# Throughput ceiling of a supply-limited batch ALD reactor

**Premises.** $W$ wafers share one precursor inlet.

- Molecules enter at a constant rate $F$ during supply. None are stored between supply steps.
- Each entering molecule binds irreversibly to a free site (complete use). Supply stops when the last site is filled.
- Purges and the oxidant step take a fixed time $t_0$ per cycle, independent of $W$.
- Throughput $P$ is wafers per unit cycling time; loading time is not counted.

## Smallest model: one site per wafer, one cycle

Molecules arrive at intervals $\tau=1/F$, the first at time $\tau$ after the valve opens. The $W$-th molecule fills the last site at $W\tau$, so

$$P_1(W)=\frac{W}{t_0+W\tau}.$$

Take assumed values $\tau$ = 3 s and $t_0$ = 6 s.

| $W$ | Supply (s) | Cycle (s) | $P_1$ (wafers/s) | $P_1\tau$ |
|---|---|---|---|---|
| 1 | 3 | 9 | 0.111 | 0.333 |
| 2 | 6 | 12 | 0.167 | 0.500 |

As $W\to\infty$, $P_1\to1/\tau$ = 0.333 wafers/s. Two wafers give half of this, and $t_0/\tau=2$.

## General statement

Let each wafer have coated area $A_w$ and bind $N_s$ molecules per area per cycle. Filling $W$ wafers requires $Ft=WA_wN_s$, hence $t=aW$ with

$$a=\frac{A_wN_s}{F}.$$

For $n$ cycles,

$$P(W)=\frac{W}{n(t_0+aW)}=\frac{1}{na}\,\frac{W}{W+W_{1/2}},\qquad W_{1/2}=\frac{t_0}{a}.$$

Since $dP/dW=t_0/[n(t_0+aW)^2]>0$, $P$ rises with $W$ towards the ceiling $1/(na)$ and stays below it for every finite $W$. At $W=W_{1/2}$ it equals $1/(2na)$.

**Comparison.** Setting $A_wN_s=1$ and $n=1$ gives $a=\tau$ and $P=P_1$. The one-site model therefore has the full $W$ dependence; more sites per wafer change only the value of $a$.

## HfO₂ batch with TEMAHf

The carrier gas leaves the source saturated with precursor at partial pressure $p$ and total pressure $p_t$. For ideal gases, molecular flows are in the ratio of partial pressures:

$$F=F_c\,\frac{p}{p_t-p}.$$

Model inputs:

- assumed $p$ = 100 Pa, $p_t$ = 10000 Pa, carrier flow $F_c$ = 2 × 10¹⁹ s⁻¹
- assumed uptake $N_s$ = 2.5 nm⁻²
- flat wafers of diameter 300 mm, coated on both faces: $A_w=\pi D^2/2$
- assumed $t_0$ = 20 s; $n$ = 60 cycles

Results:

- $F$ = 2.02 × 10¹⁷ s⁻¹ and $a$ = 1.75 s per wafer
- ceiling $1/(na)$ = 34.3 wafers per hour
- $W_{1/2}$ = 11.4: a batch of 11 lies below half the ceiling, one of 12 above
- $W$ = 100 wafers: 30.8 wafers per hour, a fraction 0.897 of the ceiling

From this last batch, doubling $W$ at fixed $F$ multiplies throughput by 1.05; doubling $F$ at fixed $W$ multiplies it by 1.81.

Both $1/(na)$ and $W_{1/2}$ are proportional to $F$. At fixed $F_c$ and $p_t$, a lower precursor pressure thus lowers the ceiling and moves its half-point to a smaller batch.

Throughput $P$ is plotted against batch size $W$ for precursor pressures $p$ of 100 Pa and 50 Pa, with $F_c$ = 2 × 10¹⁹ s⁻¹, $p_t$ = 10000 Pa, $t_0$ = 20 s, $n$ = 60 and the same wafers and uptake as above. Each curve rises steeply at first, then flattens below its own ceiling. At the lower pressure both the ceiling and the marked half-point lie lower, and the half-point is reached with fewer wafers.

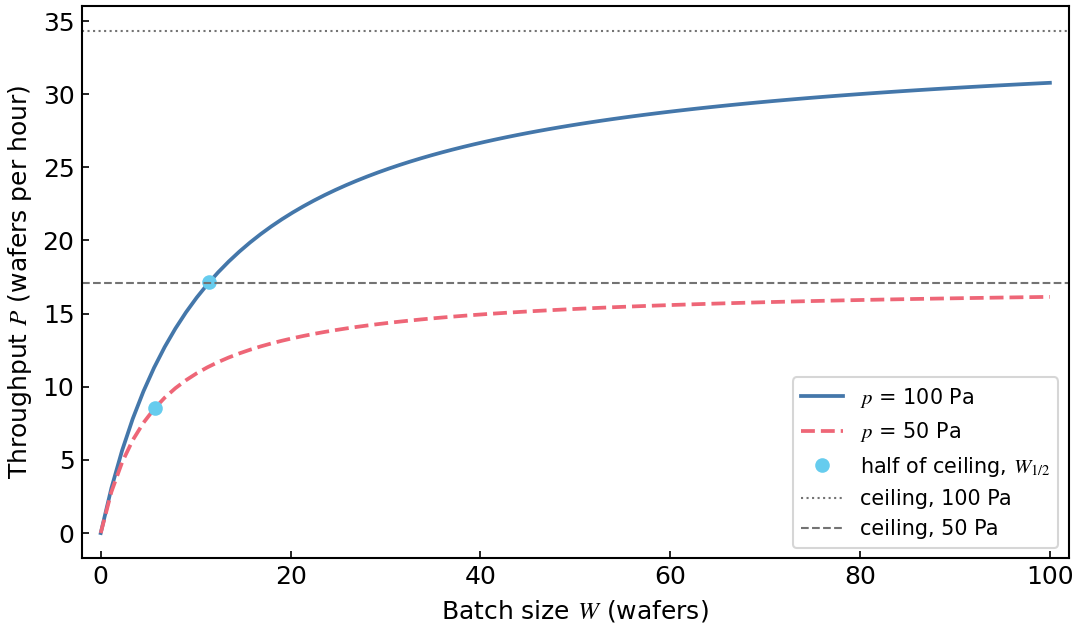

